# Solution key: potential errors in the round-off floor of an edge current

## Question

An electron current is computed on a mesh edge of length $h$ from stored densities $n_1,n_2$ and stored scaled potentials $\varphi_1,\varphi_2$. Here $\varphi=\psi/V_T$, with electrostatic potential $\psi$ and $V_T=k_BT/q$. Near zero current, relative density errors of order $u$ give a current-density error of order $uqDnB(d)/h$, where $nB(d)$ is the size of either flux term.

(a) Derive this floor and name the step that takes the potential difference to be free of error.
(b) Drop that assumption and derive the first correction.
(c) Evaluate the correction for the n$^+$ edge specified below.
(d) State how the correction depends on $h$ and on the zero of potential.

**Premises.** Boltzmann statistics and the Einstein relation hold. On the edge, the diffusivity $D$, the field and the current density $J$ are constant. The coordinate $x$ runs from node 1 to node 2, and $J$ is the conventional current density along $+x$, with $q>0$. Each stored value has a relative error of magnitude at most $u$, independent of the others. Operations after storage add no error. Terms of second order in the errors are dropped.

## (a) The floor and the assumption

The drift-diffusion current density is

$$J=qD\left(\frac{dn}{dx}-n\frac{d\varphi}{dx}\right).$$

Multiplication by $e^{-\varphi}$ turns the bracket into a derivative:

$$Je^{-\varphi}=qD\,\frac{d}{dx}\left(ne^{-\varphi}\right).$$

With $\varphi=\varphi_1+xd/h$ and $d=\varphi_2-\varphi_1$, integration over the edge gives

$$J\,h\,\frac{1-e^{-d}}{d}=qD\left(n_2e^{-d}-n_1\right).$$

Let $B(d)=d/(e^d-1)$, with $B(0)=1$. Since $B(-d)=d/(1-e^{-d})$ and $B(-d)e^{-d}=B(d)$,

$$J=\frac{qD}{h}\left[n_2B(d)-n_1B(-d)\right].$$

At zero current $n_2=n_1e^d$, and the two terms have the common size

$$S=n_2B(d)=n_1B(-d).$$

Now replace $n_i$ by $n_i(1+\delta_i)$, with $|\delta_i|\le u$. **The assumption enters here: $d$ keeps its error-free value while the densities change.** The result is

$$\Delta J_n=\frac{qDS}{h}(\delta_2-\delta_1),\qquad
|\Delta J_n|\le\frac{2uqDS}{h}.$$

This is the stated floor, with the factor 2 belonging to the worst combination of signs.

## (b) The first correction

The stored potentials are $\varphi_i(1+\epsilon_i)$, with $|\epsilon_i|\le u$. Their difference is $d+\eta$, where

$$\eta=\epsilon_2\varphi_2-\epsilon_1\varphi_1.$$

The error $\eta$ contains the potentials themselves, not their difference alone. Insert all four stored values into the flux and use $n_2e^{-d}=n_1$:

$$\Delta J=\frac{qD}{h}B(-d-\eta)\,n_1\left[(1+\delta_2)e^{-\eta}-(1+\delta_1)\right].$$

The square bracket has no zero-order term. To first order it is $\delta_2-\delta_1-\eta$, so the prefactor is needed at zero order alone, where $n_1B(-d)=S$. Hence

$$\boxed{\Delta J=\frac{qDS}{h}\left(\delta_2-\delta_1-\epsilon_2\varphi_2+\epsilon_1\varphi_1\right)}$$

The last two terms are the correction. The triangle inequality gives

$$|\Delta J|\le\frac{uqDS}{h}\left(2+|\varphi_1|+|\varphi_2|\right).$$

Equality holds for $\delta_2=u$, $\delta_1=-u$, $\epsilon_2=-u\,\mathrm{sgn}\,\varphi_2$ and $\epsilon_1=u\,\mathrm{sgn}\,\varphi_1$. The ratio of the potential part of the bound to the density part is therefore

$$R=\frac{|\varphi_1|+|\varphi_2|}{2}.$$

## (c) Size on the n$^+$ edge

The edge belongs to a model n$^+$ semiconductor. The given data are $T=$ 300 K, $n_2=$ 10²⁰ cm$^{-3}$, $h=$ 1 nm and $u=2^{-53}$. The assumed model parameters are $D=$ 2 cm$^2$/s, $d=$ 0.1 and an intrinsic density $n_i=$ 10¹⁰ cm$^{-3}$.

Choose the zero of potential so that $n=n_ie^{\varphi}$ at zero current. Then

$$\varphi_2=\ln\frac{n_2}{n_i},\qquad \varphi_1=\varphi_2-d.$$

These equations give $\varphi_2=$ 23.03 and $\varphi_1=$ 22.93. In volts, $\psi_2=$ 0.595 V. The common term size is $S=$ 9.51 × 10¹⁹ cm$^{-3}$, and each term of the flux equals $qDS/h=$ 3.05 × 10⁸ A/cm$^2$.

| Contribution to the bound | Value in A/cm$^2$ |
|---|---:|
| Density errors, $2uqDS/h$ | 6.77 × 10⁻⁸ |
| Potential errors, $uqDS(\lvert\varphi_1\rvert+\lvert\varphi_2\rvert)/h$ | 1.55 × 10⁻⁶ |
| Sum | 1.62 × 10⁻⁶ |

The ratio is $R=$ 23.0. The correction is larger than the term it corrects, and the complete bound is 24.0 times the density-only bound.

**Consequence for a reported current.** Suppose that the program reports 5 × 10⁻⁷ A/cm$^2$ on this edge. The density-only bound would exclude zero as the error-free current, because the reported value exceeds that bound. The complete bound does not exclude zero, because the reported value lies below it. Omission of the potential errors thus changes the verdict.

## (d) Mesh spacing and zero of potential

**Refinement.** Hold node 2, the field, $D$, $u$ and the zero of potential fixed. As $h\to0$, $d\to0$, $S\to n_2$ and $\varphi_1\to\varphi_2$. Therefore

$$h\,|\Delta J|_{\max}\longrightarrow 2uqDn_2\left(1+|\varphi_2|\right).$$

For $\varphi_2\neq0$, both parts of the floor grow as $1/h$ in this limit, and their ratio tends to $|\varphi_2|$. For the model edge, halving $h$ also halves $d$ and raises the complete bound by a factor of 2.05. The limiting factor is 2.

**Zero of potential.** Store $\varphi_i-c$ in place of $\varphi_i$. The difference $d$, and with it the error-free current, is unchanged. The ratio becomes

$$R(c)=\frac{|\varphi_1-c|+|\varphi_2-c|}{2}\ge\frac{|d|}{2}.$$

The inequality is the triangle inequality, and equality holds when $c$ lies between $\varphi_1$ and $\varphi_2$. With $c$ at their midpoint, the model edge has $R=$ 0.050, and the complete bound falls to 7.10 × 10⁻⁸ A/cm$^2$. The reported current of part (c) would exceed this bound.

The shift $c$, applied before storage, is varied in the plot for the model edge, with $h=$ 1 nm, $d=$ 0.1, $n_2=$ 10²⁰ cm$^{-3}$, $n_i=$ 10¹⁰ cm$^{-3}$, $D=$ 2 cm$^2$/s and $u=2^{-53}$ held fixed. The complete bound comes close to the density-only bound when $c$ is near the edge potentials, and it grows linearly with distance on either side. It lies below the reported current only in a window of $c$ around these potentials, and $c=0$ is outside that window.

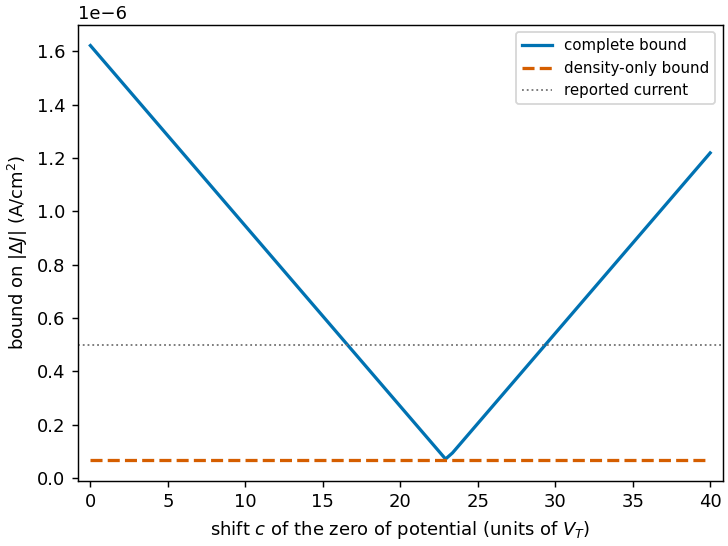

The shift must precede storage. If $c$ is subtracted from potentials that have already been rounded, it cancels from their difference and leaves $\eta$ unchanged.

## Final answer

The density-only floor assumes an error-free potential difference. Without that assumption, its worst-case bound is multiplied by

$$1+\frac{|\varphi_1|+|\varphi_2|}{2}.$$

For the model n$^+$ edge, with the zero of potential set by $n_i$, this factor is 24.0. With the zero at the midpoint of the edge potentials, it is 1.05.